# Nucleation-layer penalty in a tungsten plug

## 1. Model and conventions

A via is filled with tungsten by chemical vapour deposition in two steps: a nucleation layer on the wall, then a bulk fill inside it. Use cylindrical coordinates $(r,\theta,z)$, with $z$ along the via axis and $z=0$ at the floor.

**P1. Geometry.** The plug is a right circular cylinder of radius $a$ and length $L$. The radius $a$ is the inner radius of the via, taken inside any liner or barrier. The nucleation layer occupies $b<r<a$ and has uniform thickness $t=a-b$, with $0<t<a$. The core fills $r<b$ without void or seam. Both regions extend over the whole length.

**P2. Conduction.** Each region obeys the local Ohm law with a constant scalar resistivity: $\rho_b$ in the core and $\rho_n$ in the annulus, with $0<\rho_b<\rho_n$. Both resistivities are taken to be independent of $a$, $t$ and the current. The conductivity is

$$\sigma(r)=\begin{cases}1/\rho_b, & r<b,\\ 1/\rho_n, & b<r<a.\end{cases}$$

**P3. State.** The current is steady and the temperature uniform. The interface $r=b$ has no resistance of its own.

**P4. Boundaries.** The end faces are equipotentials, with $\varphi=V$ at $z=0$ and $\varphi=0$ at $z=L$. No current crosses the side wall $r=a$.

The plug resistance is $R=V/I$, where $I$ is the total current in the $+z$ direction. The reference plug has the same $a$ and $L$ and has resistivity $\rho_b$ throughout; call its resistance $R_0$. Define the **penalty** as

$$\delta=\frac{R-R_0}{R_0}.$$

Sections 2 to 5 rest on P1 to P4. Section 6 changes P1 so that the layer also covers the floor.

## 2. Potential in the plug

**Field equation.** In a steady state $\mathbf E=-\nabla\varphi$, and charge conservation gives $\nabla\cdot\mathbf J=0$. With $\mathbf J=\sigma\mathbf E$,

$$\nabla\cdot(\sigma\nabla\varphi)=0. \tag{1}$$

Within each region $\sigma$ is constant, so (1) reduces there to Laplace's equation.

**Interface and wall.** By P3 the potential is continuous at $r=b$. No charge accumulates there, so the normal current is continuous too. By P4 the normal current vanishes at the wall. Hence

$$\varphi(b^-)=\varphi(b^+),\qquad \frac{1}{\rho_b}\,\partial_r\varphi\Big|_{b^-}=\frac{1}{\rho_n}\,\partial_r\varphi\Big|_{b^+},\qquad \partial_r\varphi\Big|_{a}=0. \tag{2}$$

**Solution.** Take the same linear function in both regions:

$$\varphi=V\left(1-\frac zL\right). \tag{3}$$

- Its Laplacian is zero, so (1) holds in each region.
- It does not depend on $r$, so all three conditions (2) hold.
- It takes the end values required by P4.

**Uniqueness.** Let $w$ be the difference of two piecewise smooth solutions. Then $w$ obeys (1) and (2) and vanishes on both end faces. Multiply (1), written for $w$, by $w$. Integrate over the core and the annulus separately, apply the divergence theorem to each, and add:

$$\int\sigma\,|\nabla w|^2\,d^3x=\sum_{\text{regions}}\oint \sigma\,w\,\partial_n w\,dS. \tag{4}$$

Here $\partial_n$ is the derivative along the outward normal. The end faces contribute nothing because $w=0$ there. The wall contributes nothing because $\partial_r w=0$. The two terms from $r=b$ cancel, since $w$ and $\sigma\,\partial_r w$ are continuous and the two normals are opposite.

The left side of (4) is therefore zero. Since $\sigma>0$, $w$ is constant, and its end value makes that constant zero. So (3) is the solution.

**Consequence.** The field is $V/L$ along $z$ in both regions, and no current passes between them. Core and annulus act as two resistors in parallel.

## 3. Axial resistance

From (3) and Ohm's law, the current density is

$$J_z(r)=\sigma(r)\,\frac VL .$$

It is uniform within each region and falls by the factor $\rho_b/\rho_n$ on going outward through $r=b$. Integrate over a cross-section, with area element $2\pi r\,dr$:

$$I=\frac VL\left[\int_0^b\frac{2\pi r\,dr}{\rho_b}+\int_b^a\frac{2\pi r\,dr}{\rho_n}\right]=\frac{\pi V}{L}\left[\frac{b^2}{\rho_b}+\frac{a^2-b^2}{\rho_n}\right]. \tag{5}$$

Divide $V$ by $I$:

$$\boxed{R=\frac{L}{\pi\left[\,b^2/\rho_b+(a^2-b^2)/\rho_n\,\right]}} \tag{6}$$

Setting $b=a$, or $\rho_n=\rho_b$, gives the reference value

$$R_0=\frac{\rho_bL}{\pi a^2}. \tag{7}$$

## 4. The penalty

Introduce the relative thickness, the resistivity ratio and the fractional conductivity deficit of the layer:

$$\tau=\frac ta,\qquad s=\frac{\rho_n}{\rho_b},\qquad \kappa=1-\frac1s .$$

By P1 and P2, $0<\tau<1$ and $0<\kappa<1$. Since $b=a(1-\tau)$, the annulus takes up the area fraction

$$f=\frac{a^2-b^2}{a^2}=1-(1-\tau)^2=\tau(2-\tau). \tag{8}$$

Divide (7) by (6):

$$\frac{R_0}{R}=\frac{b^2}{a^2}+\frac{\rho_b}{\rho_n}\,\frac{a^2-b^2}{a^2}=(1-f)+\frac fs=1-\kappa f. \tag{9}$$

The fraction of conductance lost is thus the area fraction times the conductivity deficit. Invert (9) and subtract 1:

$$\delta=\frac{\kappa f}{1-\kappa f}=\frac{\kappa\tau(2-\tau)}{1-\kappa\tau(2-\tau)}. \tag{10}$$

**Scaling.** The length has cancelled, and $t$ and $a$ enter through their ratio. Differentiating (10),

$$\frac{\partial\delta}{\partial\tau}=\frac{2\kappa(1-\tau)}{(1-\kappa f)^2}>0,\qquad \frac{\partial\delta}{\partial\kappa}=\frac{f}{(1-\kappa f)^2}>0. \tag{11}$$

The penalty rises when the layer thickens, when the via narrows at fixed $t$, and when $\rho_n/\rho_b$ grows.

**Limits.** For $\tau\to1$ the layer fills the via and $\delta\to s-1$. For $\kappa\to1$ the layer becomes an insulator. By (11), this second limit is an upper bound at given $\tau$:

$$\delta<\delta_{\max}=\frac{1}{(1-\tau)^2}-1=\frac{a^2}{b^2}-1. \tag{12}$$

**Current in the layer.** Let $I_n$ be the annulus term of (5). Dividing it by the total and using (9),

$$\frac{I_n}{I}=\frac{f/s}{1-\kappa f}. \tag{13}$$

Both regions see the same voltage, so (13) is also the share of the Joule heat released in the layer.

**Thickness budget.** Require $\delta\le\delta_*$, with $0<\delta_*<s-1$. By (10) this is equivalent to $\kappa f\le\delta_*/(1+\delta_*)$. Insert $f=1-(1-\tau)^2$ and take the root with $\tau<1$:

$$t\le t_*=a\left[1-\sqrt{1-\frac{\delta_*}{\kappa(1+\delta_*)}}\;\right]. \tag{14}$$

The condition $\delta_*<s-1$ is the same as $\delta_*/(1+\delta_*)<\kappa$, so the radicand is positive.

## 5. Thin-layer expansion and its error

Since $0<\kappa f<1$, (10) is the sum of a convergent geometric series:

$$\delta=\kappa f+(\kappa f)^2+(\kappa f)^3+\dots$$

Insert $f=2\tau-\tau^2$. The first term is $2\kappa\tau-\kappa\tau^2$. The second is $4\kappa^2\tau^2+O(\tau^3)$. The rest are $O(\tau^3)$. Collecting powers,

$$\delta=2\kappa\tau+\kappa(4\kappa-1)\,\tau^2+O(\tau^3). \tag{15}$$

The first-order penalty is therefore

$$\boxed{\delta_1=\frac{2t}{a}\left(1-\frac{\rho_b}{\rho_n}\right)} \tag{16}$$

The factor $2t/a$ is the area $2\pi at$ of a thin ring divided by the cross-section $\pi a^2$. The expansion is in $t/a$ and places no further condition on the resistivity ratio.

**Equivalent radius.** Define $a_{\rm eff}$ by $R=\rho_bL/(\pi a_{\rm eff}^2)$. From (7) and (9),

$$a_{\rm eff}=a\sqrt{1-\kappa f}=a-\kappa t+O(t^2/a).$$

To first order, the layer acts as a loss of radius $\kappa t$ from a plug of pure core material.

**Error of the first-order form.** Divide (16) by (10):

$$\frac{\delta_1}{\delta}=\frac{2\tau\,(1-\kappa f)}{f}=\frac{2}{2-\tau}-2\kappa\tau .$$

The relative error is then

$$\eta=\frac{\delta-\delta_1}{\delta}=2\kappa\tau-\frac{\tau}{2-\tau}. \tag{17}$$

For $0<\tau<1$ the term $\tau/(2-\tau)$ lies between $\tau/2$ and $\tau$. For $0<\kappa<1$ the term $2\kappa\tau$ lies between $0$ and $2\tau$. Hence

$$-\tau<\eta<\tfrac32\,\tau. \tag{18}$$

So (16) gives the penalty to within the fraction $3t/(2a)$ of its value, for any $\rho_n>\rho_b$. By (17) it underestimates the penalty when $\kappa>1/[2(2-\tau)]$.

## 6. A layer that also covers the floor

Change P1 as follows. The disc $0<z<t$, $r<a$ now has resistivity $\rho_n$, with $t<L$. Core and annulus occupy $t<z<L$. The total length, P2 to P4 and the reference $R_0$ are kept, and the new interface has no resistance of its own. Call the resistance $R_f$.

The potential (3) no longer solves the problem: it would make $J_z$ jump across the plane $z=t$ for $r<b$. Bound $R_f$ with two variational theorems. Both hold for a linear Ohmic conductor with two equipotential terminals and an otherwise insulating boundary.

- **Dirichlet's principle.** Any continuous, piecewise smooth $\psi$ with the terminal values $V$ and $0$ satisfies $V^2/R_f\le\int\sigma|\nabla\psi|^2\,d^3x$.
- **Thomson's principle.** Any divergence-free $\mathbf j$ that carries the current $I$ between the terminals, with no flux through the wall, satisfies $I^2R_f\le\int\sigma^{-1}|\mathbf j|^2\,d^3x$.

**Lower bound.** Let $\psi$ be independent of $r$ and piecewise linear in $z$, with values $V$, $u$ and $0$ at $z=0$, $t$ and $L$. Using (6) for the upper part, the Dirichlet integral is

$$\frac{(V-u)^2}{R_1}+\frac{u^2}{R_2},\qquad R_1=\frac{\rho_nt}{\pi a^2},\qquad R_2=R\left(1-\frac tL\right).$$

Its minimum lies at $u=VR_2/(R_1+R_2)$ and equals $V^2/(R_1+R_2)$. Thus $R_f\ge R_-=R_1+R_2$. With $\lambda=t/L$ and (9),

$$\frac{R_-}{R_0}=s\lambda+\frac{1-\lambda}{1-\kappa f}. \tag{19}$$

**Upper bound.** Let $\mathbf j$ be axial and independent of $z$. Spread a current $I_c$ uniformly over $r<b$, and $I-I_c$ uniformly over $b<r<a$. This field is divergence-free and has no flux through the wall. The Thomson integral is

$$I_c^2R_c+(I-I_c)^2R_a,\qquad R_c=\frac{\rho_nt+\rho_b(L-t)}{\pi b^2},\qquad R_a=\frac{\rho_nL}{\pi(a^2-b^2)}.$$

Its minimum lies at $I_c=IR_a/(R_c+R_a)$ and equals $I^2R_cR_a/(R_c+R_a)$. Thus $R_f\le R_+$, where $1/R_+=1/R_c+1/R_a$, or

$$\frac{R_+}{R_0}=\left[\frac{1-f}{1+(s-1)\lambda}+\frac fs\right]^{-1}. \tag{20}$$

**First order.** Expand in $t$ at fixed $a$, $L$ and $s$, using $f=2\tau+O(t^2)$. Equation (19) becomes $1+s\lambda-\lambda+2\kappa\tau+O(t^2)$. The bracket in (20) becomes $1-2\kappa\tau-(s-1)\lambda+O(t^2)$, and its inverse has the same first-order terms as (19). Since $R_f$ lies between the two bounds,

$$\frac{R_f-R_0}{R_0}=\frac{2t}{a}\left(1-\frac{\rho_b}{\rho_n}\right)+\frac tL\left(\frac{\rho_n}{\rho_b}-1\right)+O(t^2). \tag{21}$$

The side-wall term (16) is unchanged, and the floor adds a series term. Because $(s-1)/\kappa=s$, the ratio of the floor term to the side-wall term is $sa/(2L)$. At first order the side wall dominates when $L/a>s/2$.

As $\rho_n\to\infty$ at fixed geometry, the side-wall penalty stays below (12). In contrast, $R_f\ge R_1$ grows without bound.

## 7. Numerical illustration

Take a via of inner diameter 250 nm with a nucleation layer of thickness 10 nm. Then $a$ = 125 nm and $b$ = 115 nm.

Assume a length $L$ = 1000 nm, a core resistivity $\rho_b$ = 100 Ω nm and a layer resistivity $\rho_n$ = 1000 Ω nm. These three are assumed model parameters, so the results below belong to the model plug and are not data on tungsten.

The dimensionless inputs are $\tau$ = 0.080, $s$ = 10 and $\kappa$ = 0.90. For the layer on the side wall alone:

| Quantity | Equation | Value |
|---|---|---|
| Reference resistance $R_0$ | (7) | 2.04 Ω |
| Plug resistance $R$ | (6) | 2.36 Ω |
| Area fraction of the layer $f$ | (8) | 15.4 % |
| Current share of the layer $I_n/I$ | (13) | 1.78 % |
| Penalty $\delta$ | (10) | 16.0 % |
| First-order penalty $\delta_1$ | (16) | 14.4 % |
| Penalty through second order | (15) | 15.9 % |
| Insulating-layer bound $\delta_{\max}$ | (12) | 18.1 % |

The first-order form is low by $\eta$ = 10.2 % of the penalty, within the bound of 12 % from (18). To hold the side-wall penalty to 10 %, (14) requires a layer no thicker than 6.48 nm.

The layer thickness $t$ is varied in the plot of the side-wall penalty, with $a$ = 125 nm and $s$ = 10 held fixed. The exact penalty (10) crosses the budget $\delta_*$ = 10 % at $t_*$ and stays below the insulating-layer bound (12). As the layer thickens, the penalty bends upward from the straight line (16), while the second-order form (15) follows it much more closely.

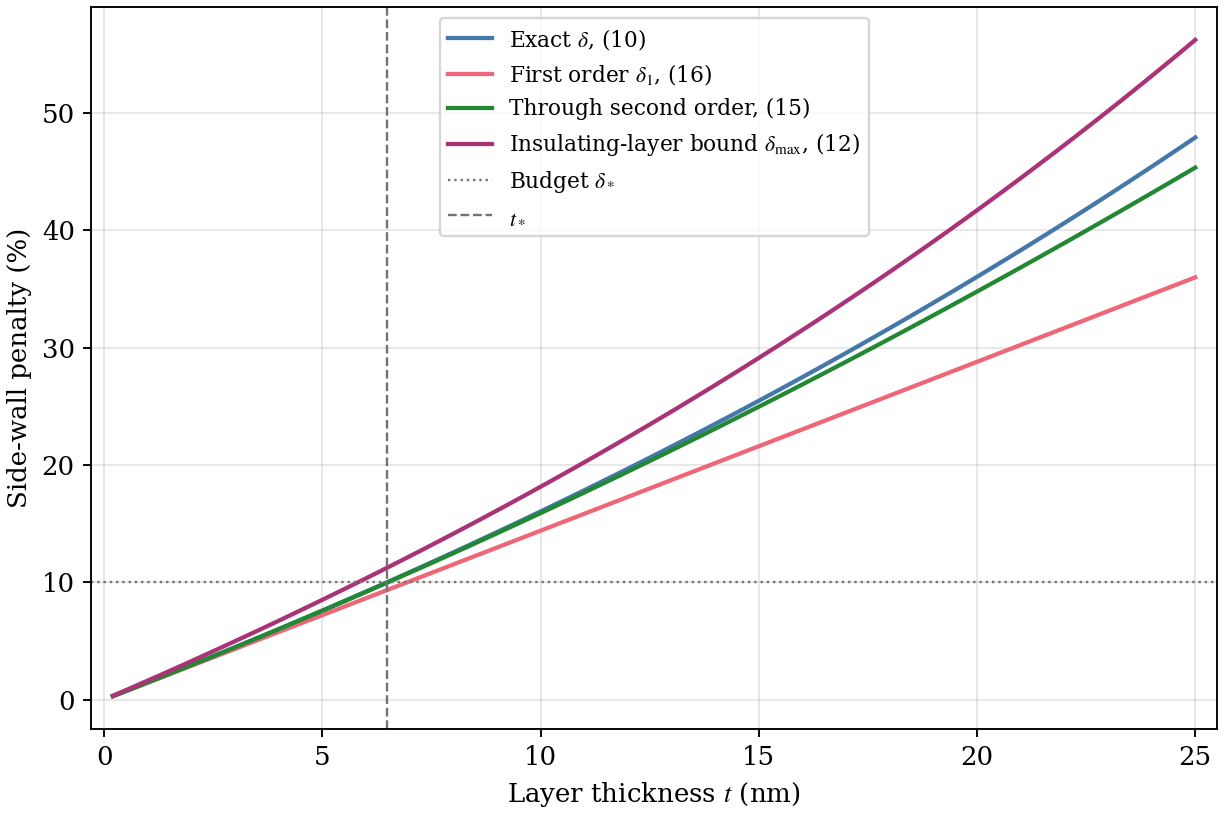

If the layer also covers the floor, (21) adds a first-order term of 9 %, which is 0.625 times the side-wall term. The bounds (19) and (20) place $R_f$ between 2.54 Ω and 2.57 Ω. The total penalty then lies between 24.9 % and 26.3 %, against 16.0 % for the side wall alone.